# Free energy and stiffness of a surface step

## The terrace-step-kink model

A **step**, or ledge, is the boundary between two flat terraces whose heights differ by one atomic layer. A **kink** is a place where the step jumps sideways. The terrace-step-kink model describes the shape of the step by these jumps.

Let $y$ run along a close-packed atomic row and $x$ across it, both in the surface plane. Divide the step into $N$ columns of width $a_\parallel$. In column $n$ the edge lies at $x=a_\perp h_n$, where $a_\perp$ is the spacing of the rows and $h_n$ is an integer. Fix $h_0=0$ and call $m_n=h_n-h_{n-1}$ the jump in column $n$. The energy of the step is

$$E=\sum_{n=1}^{N}\left(\varepsilon_0+\varepsilon\,|m_n|\right). \tag{1}$$

Here $\varepsilon_0>0$ is the ledge energy per site and $\varepsilon>0$ is the energy of a kink one row deep. The results below rest on these premises:

- The edge has one position in each column, so it has no overhangs. The terraces carry no adatoms or vacancies.
- The step is isolated and free to move sideways.
- Kinks do not interact, and a kink $|m|$ rows deep costs $|m|\varepsilon$.
- The two energies and the two spacings do not depend on temperature.
- The step is in thermal equilibrium at temperature $T$, and $N$ is large.

With Boltzmann's constant $k$, we abbreviate

$$\kappa=\frac{\varepsilon}{kT},\qquad q=e^{-\kappa}.$$

The symbol $\beta$ means the step free energy per unit length, not $1/kT$. Angle brackets denote thermal averages.

## Problem 1. The free energy of a step

Leave the far end of the step free. Find the free energy per unit length, the mean distance between kinks and the entropy per column.

**Solution.** Each shape of the step corresponds to one list of jumps $m_1,\dots,m_N$, and each jump can be any integer. The energy (1) is a sum of one term per jump, so the partition function is a product of $N$ equal factors:

$$Z=\left(e^{-\varepsilon_0/kT}z_0\right)^N,\qquad z_0=\sum_{m=-\infty}^{\infty}q^{|m|}.$$

The term $m=0$ gives 1, and the positive and negative jumps each give a geometric series:

$$z_0=1+\frac{2q}{1-q}=\frac{1+q}{1-q}=\coth\frac{\kappa}{2}. \tag{2}$$

Dividing the free energy $-kT\ln Z$ by the length $Na_\parallel$ gives

$$\boxed{\;\beta a_\parallel=\varepsilon_0-kT\ln\coth\frac{\varepsilon}{2kT}\;} \tag{3}$$

The product form also shows that the jumps are statistically independent, each with probability $P(m)=q^{|m|}/z_0$. A column contains a kink with probability $1-P(0)=2/(e^{\kappa}+1)$. The mean distance between kinks is therefore

$$L_k=\frac{a_\parallel}{2}\left(e^{\kappa}+1\right). \tag{4}$$

The mean depth of a jump follows by differentiating (2):

$$\langle|m|\rangle=-\frac{d\ln z_0}{d\kappa}=\frac{1}{\sinh\kappa}. \tag{5}$$

The mean energy per column is then $\varepsilon_0+\varepsilon/\sinh\kappa$, and the entropy per column is

$$s=-\frac{\partial(\beta a_\parallel)}{\partial T}=k\left[\ln\coth\frac{\kappa}{2}+\frac{\kappa}{\sinh\kappa}\right].$$

Both terms in the bracket are positive. On heating, the energy of the step rises because kinks form, while its free energy falls steadily from the zero-temperature value $\varepsilon_0$ per column. To first order in $q$, equation (3) reads $\beta a_\parallel\approx\varepsilon_0-2kTq$, with one contribution $-kTq$ for each kink direction.

## Problem 2. How far the step wanders

Define the **diffusivity** as the mean-square sideways displacement per column, $b^2=a_\perp^2\langle m^2\rangle$. It has the dimension of an area and involves no time. Calculate $b^2$, and find the mean-square displacement

$$G(y)=\left\langle\left[x(y_0+y)-x(y_0)\right]^2\right\rangle$$

between two points of the step that are a whole number of columns apart.

**Solution.** Apply the operator $q\,d/dq$ twice to the geometric series $\sum_{m\ge0}q^m=1/(1-q)$:

$$\sum_{m=1}^{\infty}m^2q^m=\frac{q(1+q)}{(1-q)^3}.$$

Negative jumps contribute the same amount. With (2),

$$\langle m^2\rangle=\frac{2}{z_0}\,\frac{q(1+q)}{(1-q)^3}=\frac{2q}{(1-q)^2}.$$

Since $(1-q)^2/q=4\sinh^2(\kappa/2)$, the diffusivity is

$$\boxed{\;b^2=\frac{a_\perp^2}{2\sinh^2(\varepsilon/2kT)}\;} \tag{6}$$

Over a distance $y>0$ the displacement is $a_\perp$ times the sum of $y/a_\parallel$ jumps. The jumps are independent and have zero mean, so the cross terms in the square of this sum average to zero. What remains is

$$G(y)=b^2\,\frac{y}{a_\parallel}. \tag{7}$$

The edge is thus a random walk in which $y$ takes the place of time. Its root-mean-square displacement doubles when the length is multiplied by four. A figure for the roughness of a step must therefore be stated together with the length over which it is taken.

## Problem 3. A step that runs at an angle

Hold the far end at $h_N=M$, so that the mean jump is $p=M/N$. Find the free energy per column $f(p)$ for $N\to\infty$ at fixed $p$, and its second derivative $f''(p)$.

**Solution.** The condition $\sum_n m_n=M$ couples the jumps. To separate them again, introduce a bias $\lambda$ and give each jump the probability $q^{|m|}e^{\lambda m}/z(\lambda)$. For $|\lambda|<\kappa$ the two geometric series in the normalising sum converge:

$$z(\lambda)=\frac{1}{1-qe^{\lambda}}+\frac{1}{1-qe^{-\lambda}}-1=\frac{\sinh\kappa}{D},$$

where $D=\cosh\kappa-\cosh\lambda$. The mean of a biased jump is the first derivative of $\ln z$, and its variance $v$ is the second. Choose $\lambda$ so that the mean equals $p$:

$$p=\frac{d\ln z}{d\lambda}=\frac{\sinh\lambda}{D},\qquad v=\frac{dp}{d\lambda}=\frac{\cosh\kappa}{D}-1+p^2. \tag{8}$$

Because $v>0$, and because $p$ runs from $-\infty$ to $\infty$ as $\lambda$ runs from $-\kappa$ to $\kappa$, each $p$ belongs to one value of $\lambda$.

The bias multiplies the weight of every shape that ends at $M$ by the same factor $e^{\lambda M}$. The partition function with both ends held can therefore be written

$$Z_N(M)=e^{-N\varepsilon_0/kT}\,z(\lambda)^N\,e^{-\lambda M}\,Q_N(M),$$

where $Q_N(M)$ is the probability that $N$ independent biased jumps add up to $M$. These jumps have finite variance and can take every integer value, so the local central limit theorem applies. Since $M$ is the mean of their sum, it gives $Q_N(M)\simeq(2\pi Nv)^{-1/2}$ for large $N$. Hence $(\ln Q_N)/N$ tends to zero, and $-(kT/N)\ln Z_N$ tends to

$$f(p)=\varepsilon_0+kT\left[\lambda p-\ln z(\lambda)\right]. \tag{9}$$

When (9) is differentiated with respect to $p$, the terms containing $d\lambda/dp$ cancel by (8). This leaves

$$f'(p)=kT\lambda,\qquad f''(p)=\frac{kT}{v}. \tag{10}$$

To eliminate $\lambda$, insert $\sinh\lambda=pD$ and $\cosh\lambda=\cosh\kappa-D$ into $\cosh^2\lambda-\sinh^2\lambda=1$. The result is a quadratic equation for $1/D$:

$$\frac{\sinh^2\kappa}{D^2}-\frac{2\cosh\kappa}{D}+1-p^2=0.$$

The condition $0<D\le\cosh\kappa-1$ selects the larger root,

$$\frac{1}{D}=\frac{\cosh\kappa+w}{\sinh^2\kappa},\qquad w=\sqrt{1+p^2\sinh^2\kappa}.$$

Equations (9) and (8) now become

$$f(p)=\varepsilon_0+kT\left[p\,\operatorname{arsinh}\frac{p\sinh^2\kappa}{\cosh\kappa+w}-\ln\frac{\cosh\kappa+w}{\sinh\kappa}\right], \tag{11}$$

$$v=\frac{w\,(w+\cosh\kappa)}{\sinh^2\kappa}. \tag{12}$$

At $p=0$ we have $w=1$. Then (11) reduces to (3), and (12) reduces to $v=1/(\cosh\kappa-1)=b^2/a_\perp^2$. The long step with a free end and the long step held along the close-packed row have the same free energy per column.

## Problem 4. The stiffness

Let $\beta(\theta)$ be the free energy per unit length of a step whose mean direction makes the angle $\theta$ with the close-packed row, with $|\theta|<\pi/2$. Show that the cost of a gentle bend is set by the **stiffness**

$$\tilde\beta(\theta)=\beta(\theta)+\beta''(\theta),$$

and calculate it. Take a gentle bend to mean one whose direction changes slowly enough for each piece to be treated as a long, straight, tilted step.

**Solution.** Hold the two ends and let a piece of the step deviate from the line between them by a small angle $\delta$. The piece changes its orientation, and it is longer than its projection on that line by the factor $1/\cos\delta$. To second order, its free energy per projected length is

$$\frac{\beta(\theta+\delta)}{\cos\delta}=\beta+\beta'\delta+\frac12\left(\beta+\beta''\right)\delta^2.$$

To this order $\delta$ equals the local slope $\tan\delta$, whose integral along the line vanishes because the ends are held. The linear term drops out, and the bend costs $\tilde\beta\delta^2/2$ per unit length. The part $\beta$ pays for the added length and the part $\beta''$ for the change of orientation.

For the lattice step, the slope is $t=\tan\theta=p\,a_\perp/a_\parallel$ and the length is $Na_\parallel/\cos\theta$. With $g(t)=f(p)/a_\parallel$, the free energy per unit distance along $y$, we have

$$\beta(\theta)=g(t)\cos\theta.$$

Differentiate twice, using $dt/d\theta=1/\cos^2\theta$:

$$\beta'=\frac{g'}{\cos\theta}-g\sin\theta,\qquad \beta''=\frac{g''}{\cos^3\theta}-g\cos\theta.$$

Adding $\beta$ removes the last term, so $\tilde\beta=g''/\cos^3\theta$. The chain rule gives $g''=a_\parallel f''/a_\perp^2$, and with (10),

$$\tilde\beta(\theta)=\frac{kT\,a_\parallel}{a_\perp^2\,v\cos^3\theta}. \tag{13}$$

From here on, $\beta$ and $\tilde\beta$ without an argument refer to $\theta=0$. In that direction $a_\perp^2v=b^2$, and

$$\boxed{\;\tilde\beta=\frac{kT\,a_\parallel}{b^2}=\frac{2kT\,a_\parallel}{a_\perp^2}\sinh^2\frac{\varepsilon}{2kT}\;} \tag{14}$$

The ledge energy $\varepsilon_0$ is absent from the stiffness, because every shape between the same two ends has the same number of columns. To leading order in $q$, equation (14) is $\tilde\beta\approx kTa_\parallel e^{\kappa}/(2a_\perp^2)$. As $T\to0$ the stiffness therefore grows without bound, while $\beta$ tends to the finite value $\varepsilon_0/a_\parallel$.

Dividing (13) by (14) and using (12) gives the dependence on direction:

$$\frac{\tilde\beta(\theta)}{\tilde\beta}=\frac{1+\cosh\kappa}{w\,(w+\cosh\kappa)\cos^3\theta}. \tag{15}$$

By (5), $w^2=1+(p/\langle|m|\rangle)^2$, where the average is that of the untilted step. The quantity $w$ thus compares the jumps forced by the tilt with those supplied by thermal excitation. We define the crossover angle $\theta_\times$ as the tilt at which the two are equal:

$$\tan\theta_\times=\frac{a_\perp}{a_\parallel\sinh\kappa}. \tag{16}$$

## Problem 5. From a step profile to the kink energy

Treat a long step along the close-packed row as an elastic string of stiffness $\tilde\beta$, and find $G(y)$. Then show how a value of $G(y)$ determines $\tilde\beta$ and $\varepsilon$, and how an error in it affects $\varepsilon$.

**Solution.** Take a segment of length $y\gg L_k$ whose ends are offset sideways by $\Delta$. Its mean slope is $\Delta/y$, and we require $|\Delta|/y\ll\tan\theta_\times$, so that $w\approx1$. By Problem 4, the offset costs, to second order, the free energy

$$\frac12\,\tilde\beta\left(\frac{\Delta}{y}\right)^2y=\frac{\tilde\beta\,\Delta^2}{2y}.$$

The Boltzmann weight of this cost is a Gaussian in $\Delta$, with variance

$$G(y)=\frac{kT\,y}{\tilde\beta}. \tag{17}$$

Inserting (14) turns (17) into (7). The elastic string and the lattice random walk therefore wander by the same amount.

A value of $G(y)$ at a known temperature gives $\tilde\beta=kTy/G$ and $b^2=Ga_\parallel/y$. Solving (6) for the kink energy gives

$$\varepsilon=2kT\,\operatorname{arsinh}\frac{a_\perp}{\sqrt2\,b}. \tag{18}$$

The logarithmic derivative of (6) is $d\ln b^2/d\kappa=-\coth(\kappa/2)$. To first order, an error $\delta G$ at fixed $T$ and $y$ thus changes the inferred energy by

$$\delta\varepsilon=-kT\tanh\frac{\kappa}{2}\;\frac{\delta G}{G}. \tag{19}$$

Its size is less than $kT$ times the relative error of $G$. The wandering gives no information on $\varepsilon_0$, which appears in neither (6) nor (7).

## Problem 6. The square lattice and Onsager's condition

Model the top atomic layer as a square lattice of spacing $a$, with occupation numbers $c_i=0$ or $1$ and an attraction $\phi>0$ between occupied nearest neighbours:

$$H=-\phi\sum_{\langle ij\rangle}c_ic_j-\mu\sum_ic_i.$$

The first sum counts each neighbour pair once. The chemical potential $\mu$ includes the binding to the layer below. Choose $\mu$ so that the full and the empty layer have equal energy. Find $\varepsilon_0$ and $\varepsilon$, and the temperature $T_0$ at which the step free energy (3) vanishes.

**Solution.** The empty layer has zero energy. The full layer has two bonds per site and the energy $-2\phi-\mu$ per site, so $\mu=-2\phi$. Share the $\mu$ term of each site equally among its four neighbour pairs, and write $c_i=(1+\sigma_i)/2$ with $\sigma_i=\pm1$. Each pair then contributes

$$-\phi\,c_ic_j+\frac{\phi}{2}(c_i+c_j)=J\,(1-\sigma_i\sigma_j),\qquad J=\frac{\phi}{4}.$$

This is the Ising model in zero field. A pair of like sites costs nothing, and a pair of one full and one empty site costs $2J$.

A step without overhangs separates a full region from an empty one. It cuts one unlike pair in each column, and a jump $m$ cuts $|m|$ more. Comparison with (1) gives

$$\varepsilon_0=\varepsilon=2J.$$

With these values, (3) vanishes when $\kappa=\ln\coth(\kappa/2)$. Put $u=e^{\kappa}$, so that $\coth(\kappa/2)=(u+1)/(u-1)$. The condition becomes $u^2-2u-1=0$, whose positive root is $u=1+\sqrt2$. Then $1/u=\sqrt2-1$ and $\sinh\kappa=(u-1/u)/2=1$, that is,

$$\boxed{\;\sinh\frac{2J}{kT_0}=1\;}\qquad kT_0=\frac{\varepsilon}{\ln(1+\sqrt2)}. \tag{20}$$

Numerically, $kT_0$ is 1.135 times $\varepsilon$. Equation (20) is Onsager's condition for the critical temperature of the square-lattice Ising model with equal nearest-neighbour couplings in zero field. The step free energy (3) thus reaches zero at the critical temperature of the full lattice model.

The stiffness (14) does not vanish there: with $2\sinh^2(\kappa/2)=\cosh\kappa-1$ and $\cosh\kappa=\sqrt2$, it equals $(\sqrt2-1)kT_0/a$. Above $T_0$, equation (3) is negative, so adding steps would lower the free energy of a flat terrace. The premise of an isolated step between flat terraces therefore requires $T<T_0$.

## Problem 7. Close-packed steps on a model of Cu(001)

The (001) layer of a face-centred cubic metal such as the wiring metal copper is a square lattice with close-packed rows along the $\langle110\rangle$ directions in its plane. For a step along such a row, $a_\parallel=a_\perp=a$. Model a step on Cu(001) with an assumed spacing $a$ = 0.25 nm, an assumed kink energy $\varepsilon$ = 0.13 eV, and the assumed relation $\varepsilon_0=\varepsilon$ of Problem 6. All results below belong to this model.

(a) Find $T_0$.

(b) At 300 K, 500 K and 700 K, find the kink spacing, the diffusivity, the free energy, the stiffness and the root-mean-square displacement over a length $L$ = 100 nm.

(c) Find how the stiffness changes when the step is turned 1° away from the close-packed row.

(d) For a second close-packed step with the same spacing and an unknown kink energy, a made-up reading at 400 K gives $G$ = 0.5 nm² at $y$ = 50 nm, with an uncertainty of 10%. Find its stiffness and kink energy.

**Solution.** (a) The Ising coupling is $J=\varepsilon/2$ = 65 meV, and (20) gives $T_0$ = 1712 K. All the temperatures in (b) lie below this value.

(b) Equations (4), (6), (3), (14) and (7), in that order, give the entries below the row for $\kappa$.

| Quantity | 300 K | 500 K | 700 K |
|---|---|---|---|
| $\kappa=\varepsilon/kT$ | 5.03 | 3.02 | 2.16 |
| Kink spacing $L_k$ (nm) | 19.2 | 2.68 | 1.20 |
| Diffusivity $b^2/a^2$ | 0.0133 | 0.108 | 0.297 |
| Free energy $\beta$ (eV/nm) | 0.519 | 0.503 | 0.464 |
| Stiffness $\tilde\beta$ (eV/nm) | 7.79 | 1.59 | 0.814 |
| $\sqrt{G(L)}$ (nm) | 0.576 | 1.64 | 2.72 |

Between 300 K and 700 K the free energy falls by 10.6%, while the stiffness falls by a factor of 9.58. The difference follows from the forms of (3) and (14): the kinks subtract a term from the constant $\varepsilon_0$ in the free energy, whereas the stiffness is proportional to $T$ divided by the mean-square jump.

How do the two quantities compare as the step is heated further, toward $T_0$? The plot shows the free energy (3) and the stiffness (14) against temperature on a logarithmic scale, for $a$ = 0.25 nm and $\varepsilon_0=\varepsilon$ = 0.13 eV. At low temperature $\beta$ stays close to $\varepsilon_0/a$ while $\tilde\beta$ falls steeply, but near $T_0$ = 1712 K it is $\beta$ that drops toward zero while $\tilde\beta$ remains finite.

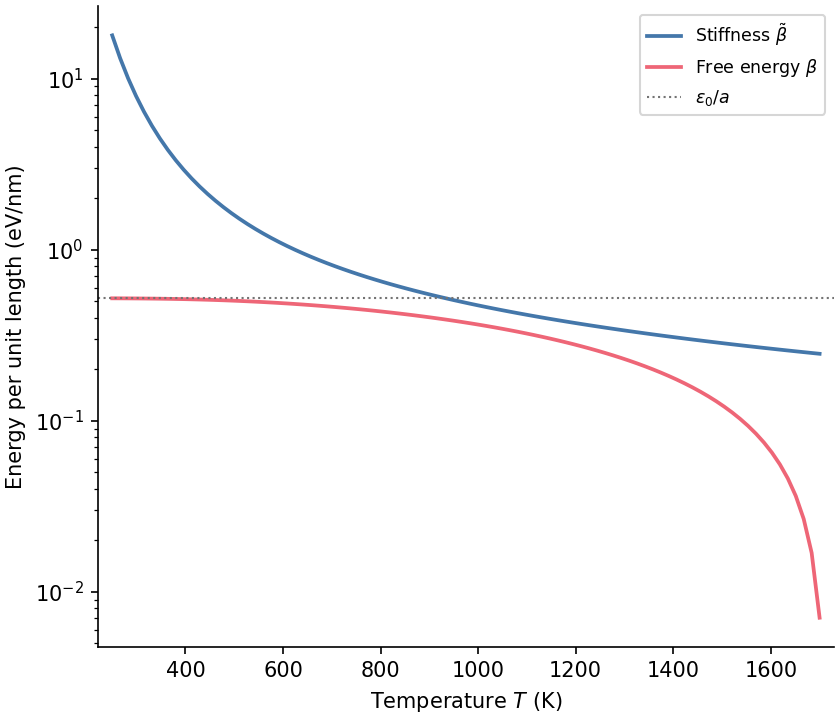

The stiffness exceeds the free energy at all three temperatures. Their ratio is 15.0 at 300 K and 1.75 at 700 K. Using $\beta$ in place of $\tilde\beta$ in (17) would overestimate the root-mean-square displacement at 300 K by a factor of 3.88.

(c) The tilt forces a mean jump $p=\tan\theta$ = 0.0175. At 300 K the crossover angle (16) is 0.750°, so the imposed tilt lies beyond it. Here $w$ = 1.67, and (15) reduces the stiffness to 0.595 of its close-packed value, or 4.64 eV/nm.

At 700 K the crossover angle is 13.2°, which is larger than the imposed tilt, and the ratio (15) is 0.997. The same misalignment thus lowers the stiffness by more than a third at the lower temperature and by less than one percent at the higher one.

(d) Equation (17) gives $\tilde\beta=kTy/G$ = 3.45 eV/nm. From (7), $b^2/a^2=G/(ay)$ = 0.0400, and (18) gives $\varepsilon$ = 0.136 eV. By (19), the uncertainty of the reading corresponds to 3.3 meV in the kink energy. A step with the assumed kink energy of 0.13 eV would have $G$ = 0.603 nm² at the same length and temperature. The second step wanders less, in agreement with its larger kink energy.